Student: I know the Landé factor of a level with definite L and S. But in a configuration such as 5p6s of tin, the spin–orbit interaction mixes the singlet with the triplet, so S is no longer a good quantum number. Why should such a level have a g factor at all?

Lecturer: Its existence follows from rotational symmetry, and the coupling decides its value. We measure angular momenta in units of ħ. In vector sums, scalar products and squares, letters such as J, L and S denote operators, and in expressions such as J(J+1) they denote quantum numbers. We need four premises.

First, the nucleus is fixed and has no spin, and the electronic states belong to one configuration, with one radial function for each subshell. Closed subshells have zero orbital and spin angular momentum and drop out.

Second, the field-free Hamiltonian H₀ is Hermitian and commutes with J = L + S. Each level is a multiplet of 2J+1 states, labelled by the eigenvalue M of J_z.

Third, a uniform field B along z adds the term

H_Z = μ_B B V_z, with V = L + 2S. (1)

Here μ_B is the positive Bohr magneton, the magnetic moment is −μ_B V, the spin g factor is set equal to 2, and the term quadratic in B is omitted.

Fourth, μ_B B is small compared with the distance from the level in question to every other level, and we work to first order in B.

Student: V is not parallel to J, because the spin counts twice. I don't see why the shift should be proportional to M.

Lecturer: Use the Wigner–Eckart theorem. Let A be a vector operator with respect to J, and let α and β label two multiplets with the same J > 0. The theorem says that the matrix elements of A are proportional to those of J:

⟨αJM|A|βJM′⟩ = C(α,β) ⟨JM|J|JM′⟩, (2)

where C does not depend on M, on M′ or on the component. To find C, evaluate J·A by inserting a complete set of states between the two factors. Since J does not lead out of a multiplet, the intermediate states are the |αJM′⟩. With (2), the sum over M′ becomes C times the expectation value of J², so

C(α,β) = ⟨αJM|J·A|βJM⟩ / [J(J+1)]. (3)

This is the projection theorem. Now take A = V. Within one level, (2) makes V_z diagonal in M, so the first-order shift is

δE = g μ_B B M, with g = ⟨Γ⟩ and Γ = J·V / [J(J+1)]. (4)

No coupling scheme has entered. For J = 0 the expectation value of a vector operator vanishes, so there is no first-order shift and we assign no g.

Student: Then I still need the state in order to evaluate ⟨Γ⟩.

Lecturer: Begin with a state made of two parts whose angular momenta commute, J = J₁ + J₂, and write V = V₁ + V₂, each term acting on its own part. Suppose that part 1 is in a definite multiplet with quantum number J₁ and factor g₁, and that the other part is in one with J₂ and g₂. By (2), applied to each part separately, we may replace V₁ by g₁J₁ and V₂ by g₂J₂. Then

g = [g₁⟨J·J₁⟩ + g₂⟨J·J₂⟩] / [J(J+1)].

Squaring J₂ = J − J₁ gives J·J₁ = (J² + J₁² − J₂²)/2, and squaring J₁ = J − J₂ gives the same with 1 and 2 exchanged. The coupled state is an eigenstate of all three squares. Therefore

g = g₁w₁ + g₂w₂, (5)

w₁ = [J(J+1) + J₁(J₁+1) − J₂(J₂+1)] / [2J(J+1)],
w₂ = [J(J+1) + J₂(J₂+1) − J₁(J₁+1)] / [2J(J+1)]. (6)

Adding the two weights gives w₁ + w₂ = 1. If J₁ = J₂, both are 1/2. If J₁ = 0, then J = J₂ and w₁ = 0, so a part without angular momentum needs no g factor.

Student: I object to the replacement. V₁ can have matrix elements that change J₁, and you have thrown them away.

Lecturer: They do not occur in this expectation value. The coupled state is a sum of products |J₁M₁⟩|J₂M₂⟩ with the same two multiplets in every term. Bra and ket therefore lie in the same multiplet of part 1, and there (2) gives V₁ = g₁J₁. The elements you mention do enter for a superposition of different J₁, and we shall calculate one.

Student: Does (5) return the formula I know?

Lecturer: Take part 1 to be the total orbital angular momentum, with g₁ = 1, and part 2 the total spin, with g₂ = 2. Then g = w₁ + 2w₂ = 1 + w₂, or

g(LS) = 1 + [J(J+1) + S(S+1) − L(L+1)] / [2J(J+1)]. (7)

A second special case is the addition of a single spin, J₂ = 1/2 with g₂ = 2. For J = J₁ + 1/2, the numerator of w₂ is J₁ + 3/2 and its denominator is (2J₁+1)(J₁ + 3/2). For J = J₁ − 1/2, the numerator is −(J₁ − 1/2) and the denominator is (2J₁+1)(J₁ − 1/2). Hence w₂ = ±1/(2J₁+1), and

g = g₁ ± (2 − g₁)/(2J₁+1) for J = J₁ ± 1/2. (8)

For one electron, put J₁ = l and g₁ = 1:

g_j = 1 ± 1/(2l+1) for j = l ± 1/2. (9)

An s electron has g_j = 2, and a p electron has 2/3 for j = 1/2 and 4/3 for j = 3/2.

Student: One of those weights is negative. So they aren't probabilities.

Lecturer: They are projections. By (3), w₂ is the constant that relates the matrix elements of J₂ to those of J, and it is negative when ⟨J·J₂⟩ is negative. The result of (5) can therefore lie outside the interval between g₁ and g₂.

Now for jj coupling. Each of two electrons has its own l and s coupled to j, and J = j₁ + j₂. Equation (5) gives

g(jj) = g_j₁ [J(J+1) + j₁(j₁+1) − j₂(j₂+1)] / [2J(J+1)]
+ g_j₂ [J(J+1) + j₂(j₂+1) − j₁(j₁+1)] / [2J(J+1)], (10)

with the two one-electron factors taken from (9).

Student: You have treated the electrons as distinguishable. What happens when the state is antisymmetrised?

Lecturer: Let ψ be the coupled state and let P exchange the electrons. If the two electrons differ in n, l or j, the normalised state is (ψ − Pψ)/√2. Since V is symmetric in the electrons, the two direct terms together give the expectation value in ψ. In a cross term, each one-electron piece of V acts on one electron and leaves an overlap integral for the other. That overlap is between states of different n, l or j, so it vanishes.

If the electrons share n, l and j, the symmetry of the Clebsch–Gordan coefficients gives Pψ = (−1)^(2j−J) ψ. Since 2j is odd, the states of even J are already antisymmetric, and those of odd J are excluded. Equation (10) holds for the allowed states and reduces to g = g_j.

Student: In jK coupling there are three angular momenta, and your formula takes two.

Lecturer: We apply it twice. Let a core have angular momentum j and factor g_c, and let an outer electron, in a subshell that is empty in the core, have orbital angular momentum l and spin s. The scheme is defined by K = j + l followed by J = K + s. The first step couples the core, with factor g_c, to the orbital motion, with factor 1:

g_K = (g_c/2) [K(K+1) + j(j+1) − l(l+1)] / [K(K+1)]
+ (1/2) [K(K+1) + l(l+1) − j(j+1)] / [K(K+1)]. (11)

The core and the orbital motion now form a multiplet with definite K and factor g_K, which is what (5) requires of a part. The second step adds the spin, so we use (5) in the form (8):

g(jK) = g_K ± (1 − g_K/2)/(K + 1/2) for J = K ± 1/2. (12)

For K = 0, g_K cancels and g = 2. Antisymmetrisation again adds nothing. V changes no electron's n or l, so it cannot connect terms in which different electrons occupy the outer subshell. For an outer s electron, l = 0 gives K = j and g_K = g_c, and the jK and jj results coincide.

Student: All of this assumes that the level is a pure state of some scheme. My question was about a level that isn't.

Lecturer: Fix J > 0 and M, and let the configuration contain N states with these values. Choose them to be orthonormal LS states |k⟩, where k stands for L, S and any further label needed. H₀ commutes with J, so it is an N × N Hermitian matrix in this space, the same for every M. Its eigenstates, labelled by a, are

|a⟩ = Σ_k c_ka |k⟩.

This is intermediate coupling. By (4),

g_a = Σ_k Σ_k′ c_ka* c_k′a ⟨k|Γ|k′⟩, (13)

where the asterisk denotes the complex conjugate. Now V = J + S, and squaring L = J − S gives J·S = (J² + S² − L²)/2. Thus

Γ = 1 + (J² + S² − L²) / [2J(J+1)].

Every LS state is an eigenstate of J², S² and L², and hence of Γ, with the eigenvalue (7). The terms with k ≠ k′ vanish, and

g_a = Σ_k |c_ka|² g_k(LS). (14)

These weights are probabilities. Each g_a therefore lies between the smallest and the largest LS value for that J in the configuration.

Student: But V_z is not diagonal in the LS basis. It connects ³P₁ with ³P₂, for instance.

Lecturer: That element joins states of different J. A field-free level has a definite J, so the element is absent from its expectation value and first affects the energy at second order in B. Between states of equal J and M, equations (2) and (3) give V_z = MΓ, and this is diagonal in the LS basis.

Student: Even so, (14) needs the coefficients, and they depend on H₀. Can anything be said without knowing them?

Lecturer: Add (14) over all N levels. The coefficients c_ka connect two orthonormal bases, so they form a unitary matrix. Its rows are normalised as well as its columns, which means Σ_a |c_ka|² = 1 for each k. Exchanging the order of summation gives

Σ_a g_a = Σ_k g_k(LS) Σ_a |c_ka|² = Σ_k g_k(LS) = Tr Γ. (15)

This is the g-sum rule: the sum of the g factors of all levels of given J in a configuration is independent of the coupling. The jj states and the jK states are also orthonormal bases of the same space, so their g factors have the same sum.

Student: The formulas (7), (10) and (12) look too different for that. Show me that the sums agree.

Lecturer: Take sp with J = 1. The LS states are ³P₁ and ¹P₁, for which (7) gives 3/2 and 1. The sum is 5/2. In jj coupling, write the states as (j₁, j₂) with the p electron first. For (1/2, 1/2) both weights are 1/2, and for (3/2, 1/2) they are 5/4 and −1/4. So

g(1/2, 1/2) = (1/2)(2/3) + (1/2)(2) = 4/3,
g(3/2, 1/2) = (5/4)(4/3) − (1/4)(2) = 7/6.

The sum is again 5/2.

Next take p² with J = 2, where the electrons are equivalent. Antisymmetry requires L + S to be even, which leaves the terms ¹S, ³P and ¹D. The levels ³P₂ and ¹D₂ have g = 3/2 and 1, with sum 5/2. The jj state (3/2, 3/2) has g = 4/3. The state (3/2, 1/2) occurs once and has weights 3/4 and 1/4, so its g is (3/4)(4/3) + (1/4)(2/3) = 7/6. The sum is 5/2 here too.

Student: Neither case tests the double use of (5) in jK coupling.

Lecturer: Then take two p electrons in different subshells, with J = 1. The LS levels ³D₁, ¹P₁, ³P₁ and ³S₁ have g = 1/2, 1, 3/2 and 2, with sum 5. The jj states (1/2, 1/2), (1/2, 3/2), (3/2, 1/2) and (3/2, 3/2) have 2/3, 3/2, 3/2 and 4/3, with sum 5. In jK coupling the core is one p electron, so g_c is 2/3 or 4/3, and J = 1 requires K = 1/2 or 3/2. Equations (11) and (12) give

j = 1/2, K = 1/2: g_K = 1.111, g = 1.556,
j = 1/2, K = 3/2: g_K = 0.889, g = 0.611,
j = 3/2, K = 1/2: g_K = 1.556, g = 1.778,
j = 3/2, K = 3/2: g_K = 1.244, g = 1.056.

The sum of the four unrounded g values is again 5.

Student: Which of the premises does the value of the sum depend on?

Lecturer: It depends on the space of states and on the operator V. If H₀ mixes several configurations, the proof of (15) applies to their combined space, and the conserved sum runs over all their levels of that J. If the spin factor is left as g_s instead of 2, then V = J + (g_s − 1)S, and the fraction in (7) is multiplied by g_s − 1. Γ stays diagonal, so (14) and (15) keep their form, and the sum 5/2 becomes (3 + g_s)/2 in both of our cases. We continue with g_s = 2.

Student: Now I want the individual values for 5p6s with J = 1. The sum rule gives me one equation for two unknowns.

Lecturer: For that we must specify H₀. Take a model with the electrostatic interaction and the spin–orbit term ζ l·s of the p electron, with ζ > 0. The s electron has l = 0 and no such term. The electrostatic interaction commutes with L and S, so it is a constant on each LS term. Put the triplet at zero and the singlet at Δ ≥ 0.

There are three determinants with M = 1. Listing the orbital projection of the p electron, its spin, and the spin of the s electron, they are

u₁ = |1, ↑↓⟩, u₂ = |1, ↓↑⟩, u₃ = |0, ↑↑⟩.

With Condon–Shortley phases, the raising operator J₊ sends them to |1, ↑↑⟩ multiplied by 1, 1 and √2 respectively. A state with J = M = 1 is annihilated by J₊. The two combinations

|³P₁⟩ = (u₁ + u₂)/2 − u₃/√2,
|¹P₁⟩ = (u₁ − u₂)/√2

meet this condition. The first is symmetric in the spin labels and the second antisymmetric, which identifies them as triplet and singlet.

Write l·s = l_z s_z + (l₊s₋ + l₋s₊)/2. Then

l·s u₁ = u₁/2,
l·s u₂ = −u₂/2 + u₃/√2,
l·s u₃ = u₂/√2. (16)

Substituting gives l·s|¹P₁⟩ = |³P₁⟩/√2 and l·s|³P₁⟩ = −|³P₁⟩/2 + |¹P₁⟩/√2. In the order ³P₁, ¹P₁, the matrix of H₀ therefore has the elements

H₁₁ = −ζ/2, H₂₂ = Δ, H₁₂ = H₂₁ = ζ/√2.

Student: So the mixing depends on the single ratio Δ/ζ.

Lecturer: Yes. Define W and an angle θ between 0 and π/4 by

W = √[(Δ + ζ/2)² + 2ζ²],
cos 2θ = (Δ + ζ/2)/W, sin 2θ = √2 ζ/W. (17)

After subtracting the mean diagonal element, (Δ − ζ/2)/2, the matrix is W/2 times the matrix with rows (−cos 2θ, sin 2θ) and (sin 2θ, cos 2θ). By the angle-difference formulas, that matrix has the eigenvector (cos θ, −sin θ) with eigenvalue −1 and the eigenvector (sin θ, cos θ) with eigenvalue +1. The lower and upper levels are thus

E∓ = (Δ − ζ/2)/2 ∓ W/2,
|−⟩ = cos θ |³P₁⟩ − sin θ |¹P₁⟩,
|+⟩ = sin θ |³P₁⟩ + cos θ |¹P₁⟩. (18)

Equation (14) now gives

g₋ = (3/2) cos²θ + sin²θ = 5/4 + (cos 2θ)/4,
g₊ = (3/2) sin²θ + cos²θ = 5/4 − (cos 2θ)/4. (19)

The angle cancels from the sum, which is 5/2. To check the limits, take the field to zero first, so that the fourth premise stays satisfied. For ζ/Δ → 0, cos 2θ → 1, and we recover 3/2 and 1. For Δ/ζ → 0, W → 3ζ/2 and cos 2θ → 1/3, and we recover 4/3 and 7/6, the values found from (10).

Student: Near the jj limit I would rather expand in jj states and average 4/3 and 7/6 with the squared coefficients. Why not?

Lecturer: Because Γ is not diagonal in that basis, and you must keep the cross terms of (13). The jj states are the states (18) at Δ = 0. Call that angle θ₀, so that cos²θ₀ = 2/3 and sin²θ₀ = 1/3. Since l·s = [j(j+1) − 2 − 3/4]/2 equals −1 for j = 1/2 and 1/2 for j = 3/2, the lower state has j = 1/2 and the upper has j = 3/2. The element of Γ between them is

(3/2 − 1) sin θ₀ cos θ₀ = √2/6.

This is one of the elements that change J₁, about which you asked earlier. With φ = θ₀ − θ, the lower level is cos φ |1/2, 1/2⟩ + sin φ |3/2, 1/2⟩, and (13) gives

g₋ = (4/3) cos²φ + (7/6) sin²φ + (√2/6) sin 2φ. (20)

Your average omits the last term. That term is of first order in φ, while your average departs from 4/3 at second order. The upper level has the coefficients −sin φ and cos φ, so its cross term has the opposite sign, and the two cancel in the sum.

Student: Let me see how much that matters with numbers.

Lecturer: We quote energies as wavenumbers, E/hc. For a model of the Sn 5p6s configuration, take the assumed parameters ζ = 2500 cm⁻¹ and Δ = 1000 cm⁻¹. The results belong to this model and are not measured properties of tin.

Equation (17) gives W = 4191 cm⁻¹, cos 2θ = 0.5369 and θ = 28.8°. By (18), the two J = 1 levels lie at E₋ = -2220 cm⁻¹ and E₊ = 1970 cm⁻¹. The lower one has triplet weight cos²θ = 0.7684 and singlet weight sin²θ = 0.2316. From (19),

g₋ = 1.3842, g₊ = 1.1158, g₋ + g₊ = 2.5000.

In the jj basis, φ = 6.5°, and the lower level has weight 0.987 in the state (1/2, 1/2). Your average would give 1.3312, which is below 4/3, whereas g₋ is above 4/3. The cross term in (20), 0.0530, makes up the difference.

The ratio Δ/ζ alone fixes both g factors, and the figure follows (19) as it grows, with our model marked at Δ/ζ = 0.40. From the jj values 4/3 and 7/6 on the left to the LS values 3/2 and 1 on the right, g₋ and g₊ remain mirror images about 5/4, as the sum rule requires. Your average, which is (20) without the cross term, also starts at 4/3, but it falls while g₋ rises.

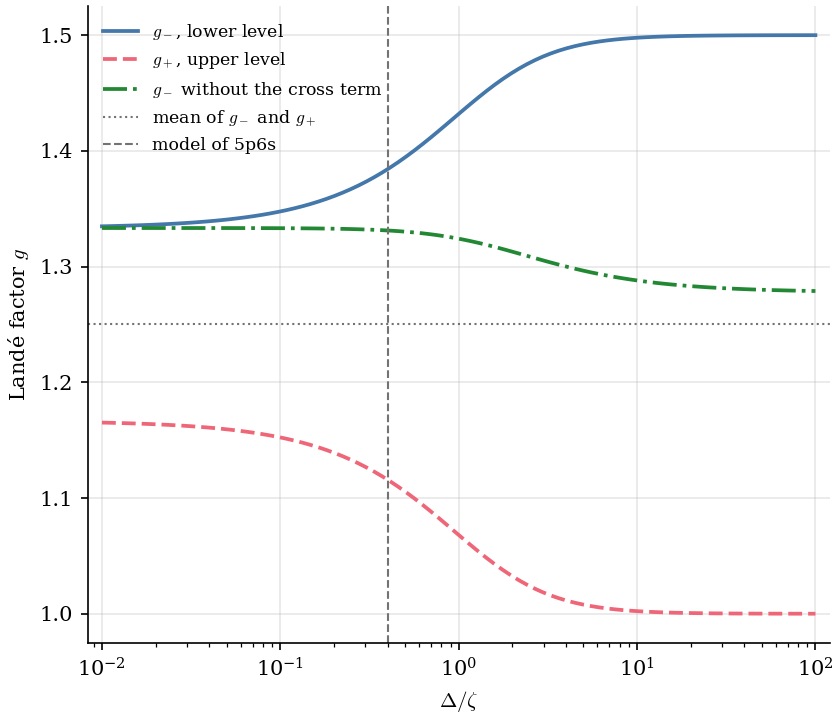

Student: And is the fourth premise met in a field of 1 T?

Lecturer: There μ_B B/hc = 0.467 cm⁻¹. The other two levels of the configuration are pure triplets. The one with J = 0 requires j = 1/2 and lies at −ζ, and the one with J = 2 requires j = 3/2 and lies at ζ/2. The smallest gap is between J = 0 and the lower J = 1 level, and it is 280 cm⁻¹. The ratio of μ_B B to this gap is 0.0017, less than a hundredth. By (4), neighbouring M sublevels are then separated by 0.646 cm⁻¹ in the lower J = 1 level and by 0.521 cm⁻¹ in the upper.

We can also check the first-order result against the full M = 1 block. In the basis u₁, u₂, u₃, the operator V_z is diagonal with entries 1, 1 and 2, the spin–orbit term follows from (16), and the electrostatic term is Δ|¹P₁⟩⟨¹P₁|. This 3 × 3 matrix includes the coupling to J = 2. Diagonalising it with and without the field, and dividing the shifts of the two J = 1 levels by μ_B B, gives 1.38419 and 1.11582. The first-order values from (19) are 1.38422 and 1.11578.